Question: Where do the logarithm and the 1/8 in the transfer time of a round photodiode come from?

I am modelling a pixel with a flat circular photodiode of radius R = 5 µm. Electrons are generated uniformly over the disc and move by diffusion alone. The edge reflects them, except along a transfer gate of width W = 0.5 µm, which absorbs every electron that reaches it. For W ≪ R I have the formula

   τ ≈ (R²/D) [ln(4R/W) + 1/8]

for the mean transfer time. I would have guessed that halving the gate doubles the time, but the formula adds a fixed amount instead. Is there a very small model, solvable by hand, that gives both the logarithm and the constant? And what is left over when W/R is finite?

Answer

Two basis functions are enough. One is a parabola, which accounts for the uniform generation. The other is a single harmonic function, which accounts for the gate. Their two coefficients follow from two linear conditions, and the result holds for every gate width between zero and the full perimeter:

   τ = (R²/D) [1/8 − ln sin(W/4R)].

Your formula is its narrow-gate limit.

1. The problem to solve

Conventions: W is the arc length of the gate, ln is the natural logarithm, and θ is the polar angle measured from the middle of the gate. The gate covers |θ| < ε, with ε = W/(2R). I also write

   ρ = r/R,   z = ρ e^(iθ),   s = sin(ε/2) = sin(W/4R).

The premises are a flat potential, a constant diffusion coefficient D, independent electrons and no recombination.

Let T(r,θ) be the mean time to reach the gate from a given starting point. In a short time δ an electron makes an isotropic step of variance 2Dδ along each axis. Averaging over that step gives T = δ + T + Dδ ∇²T, so

   D ∇²T = −1 inside the disc,
   T = 0 on the gate,
   ∂T/∂r = 0 on the reflecting wall.

The transfer time τ of uniformly generated charge is the average of T over the disc.

The same function describes steady illumination. With g electrons generated per unit area and time, the electron density is n = gT, because it obeys D∇²n = −g with the same boundary conditions. The stored number of electrons is therefore πR²g·τ, the generation rate times the transfer time.

2. The two basis functions

Take

   T = a (R² − r²) + b H,   H = ln |F/(2s)|,

   F(z) = 1 − z + √(1 − z e^(−iε)) · √(1 − z e^(iε)).

Both square roots are principal ones. Inside the disc their arguments have positive real part, so F is analytic there.

F also has no zero in the disc. A zero would require (1 − z)² = 1 − 2z cos ε + z², which for 0 < ε < π leaves only z = 0, and F(0) = 2. Hence H is harmonic.

The boundary values follow from the identity

   1 − e^(iψ) = 2 sin(ψ/2) e^(i(ψ−π)/2),   0 < ψ < 2π.

Write u = sin(θ/2) and use sin((θ−ε)/2) sin((θ+ε)/2) = u² − s².

On the gate, −ε < θ < ε:

   F = 2 e^(iθ/2) [√(s² − u²) − iu].

The bracket has modulus s, so |F| = 2s and H = 0. The parabola vanishes at r = R too, so T = 0 on the gate for any a and b.

On the wall, ε < θ < 2π − ε:

   F = 2 e^(i(θ−π)/2) [u + √(u² − s²)].

Here the bracket is real and positive, so the phase of F is (θ − π)/2. The Cauchy–Riemann equations in polar form give ρ ∂(ln|F|)/∂ρ = ∂(arg F)/∂θ. The right-hand side is 1/2 at every point of the wall, whatever the gate width.

3. Two equations for two coefficients

Generation: ∇²(R² − r²) = −4 and ∇²H = 0, so −4aD = −1 and

   a = 1/(4D).

Reflecting wall: the radial derivative of T at r = R is −2aR + b/(2R). Setting it to zero gives

   b = 4aR² = R²/D.

The complete solution is

   T = (R²/D) [ (1 − ρ²)/4 + ln |F(z)/(2s)| ].

It is unique among continuous solutions with square-integrable gradient. The difference w of two such solutions is harmonic, vanishes on the gate and has zero normal derivative on the wall. Green's identity then gives ∫|∇w|² dA = 0, so w is constant, and the gate sets that constant to zero. The solution above belongs to this class: near a gate end its gradient grows as the inverse square root of the distance, and the square of that is integrable in two dimensions.

4. The average over the disc

The parabola contributes

   average of (1 − ρ²)/4 = (1/4)(1 − 1/2) = 1/8.

The harmonic function needs no integration. Its average over each circle about the centre equals its value at the centre, and so does its average over the disc:

   H(0) = ln(2/(2s)) = −ln s.

Together,

   τ = (R²/D) [1/8 − ln sin(W/4R)].

This separates the two terms you asked about. If the whole perimeter is a gate, W = 2πR, the sine equals 1 and the time is R²/(8D). The 1/8 is thus the time to diffuse to an edge that absorbs everywhere. The logarithm is the extra time spent finding the opening.

5. Comparison with the narrow-gate formula

Put x = W/(4R). Since sin x = x(1 − x²/6 + …),

   −ln sin x = ln(4R/W) + (1/6)(W/4R)² + …

The first term and the 1/8 reproduce your formula. There is no correction linear in W/R; the first one is quadratic. It is positive, and since sin x < x for every x > 0, your formula lies below the closed form at every gate width.

For R = 5 µm the square brackets compare as follows:

   W = 0.5 µm:  closed form 3.81398,  narrow-gate formula 3.81388
   W = 2 µm:  closed form 2.42925,  narrow-gate formula 2.42759
   W = 10 µm:  closed form 0.86017,  narrow-gate formula 0.81815
   W = 2πR:  closed form 0.12500,  narrow-gate formula -0.32658

In the last line the narrow-gate formula gives a negative time, while the closed form gives 1/8.

The plot below shows both square brackets, that is τ in units of R²/D, against W/R on a logarithmic axis, up to the full perimeter; in these units the curves hold for any R and D. For narrow gates they run together along a straight line, so each halving of W adds the same amount. For wide gates the closed form bends away and levels off at 1/8, while the narrow-gate formula continues straight down through zero.

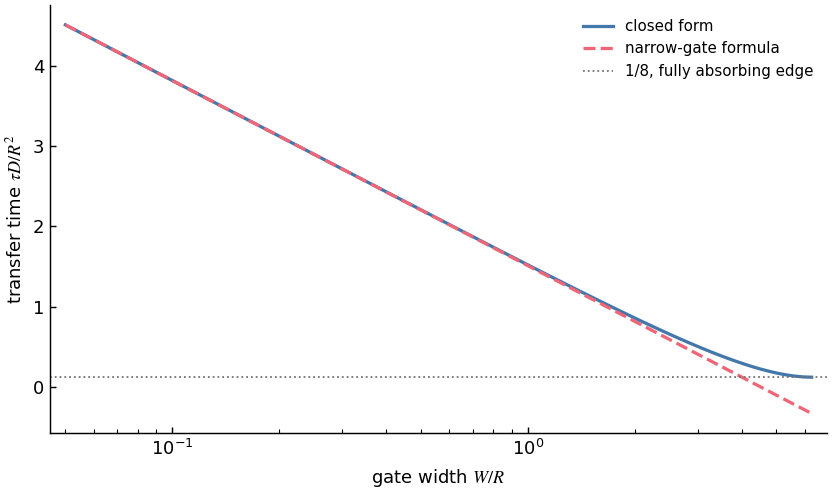

6. Numbers for your pixel

I use an assumed diffusion coefficient D = 25 cm²/s, so the times below belong to this model. The basic time scale is

   R²/D = 10 ns.

The mean transfer time is

   τ = 38.14 ns,

of which the 1/8 term supplies 1.25 ns and the search for the gate supplies 36.9 ns.

The solution also gives the time from any chosen starting point:

   from the centre: (R²/D)(1/4 − ln s) = 39.4 ns
   from the wall opposite the gate: (R²/D) arcosh(1/s) = 43.8 ns
   from 1 µm in front of the middle of the gate: 21.8 ns

The second line uses F(−1) = 2[1 + cos(ε/2)]. The third uses the value on the symmetry axis, where z = ρ is real and

   F = 1 − ρ + √((1 − ρ)² + 4ρs²).

The last starting point is only two gate widths from the opening, yet its mean time is more than half of τ. Starting close to a narrow gate does not ensure a quick exit, because the average includes paths that miss the gate and wander back into the disc.

7. Why halving the gate does not double the time

Replace W by W/2 in the closed form and subtract. With sin x = 2 sin(x/2) cos(x/2), the added time is

   Δτ = (R²/D) ln[2 cos(W/8R)].

For W ≪ R this tends to (R²/D) ln 2, independent of W. In your pixel, going from 0.5 µm to half that width adds 6.93 ns to τ.

The radius acts more strongly. Doubling R at fixed W multiplies R²/D by four and also enlarges the logarithm. For your dimensions the transfer time grows by a factor of 4.73.

8. A check: does all the charge leave through the gate?

On the gate the phase of F is θ/2 − arcsin(u/s). The same Cauchy–Riemann relation then gives

   −D ∂T/∂r = R cos(θ/2) / [2√(s² − u²)]   at r = R.

Under steady illumination, multiply by g and by the arc element R dθ. With v = u/s, which runs from −1 to 1 across the gate, the outflow is

   gR² dv/√(1 − v²).

Its integral is πR²g, the full generation rate, so no charge is lost or created at the wall.

The distribution also shows where the electrons leave. The fraction with |v| < 1/2 is (2/π) arcsin(1/2) = 1/3. For W ≪ R, v is proportional to position along the gate, so the middle half of the gate carries one third of the current and the two outer quarters carry two thirds.

Summary

The smallest model is T = a(R² − r²) + bH, with a = 1/(4D) and b = R²/D. The disc average of the parabola gives the 1/8. The value of H at the centre gives −ln sin(W/4R), which becomes ln(4R/W) for a narrow gate.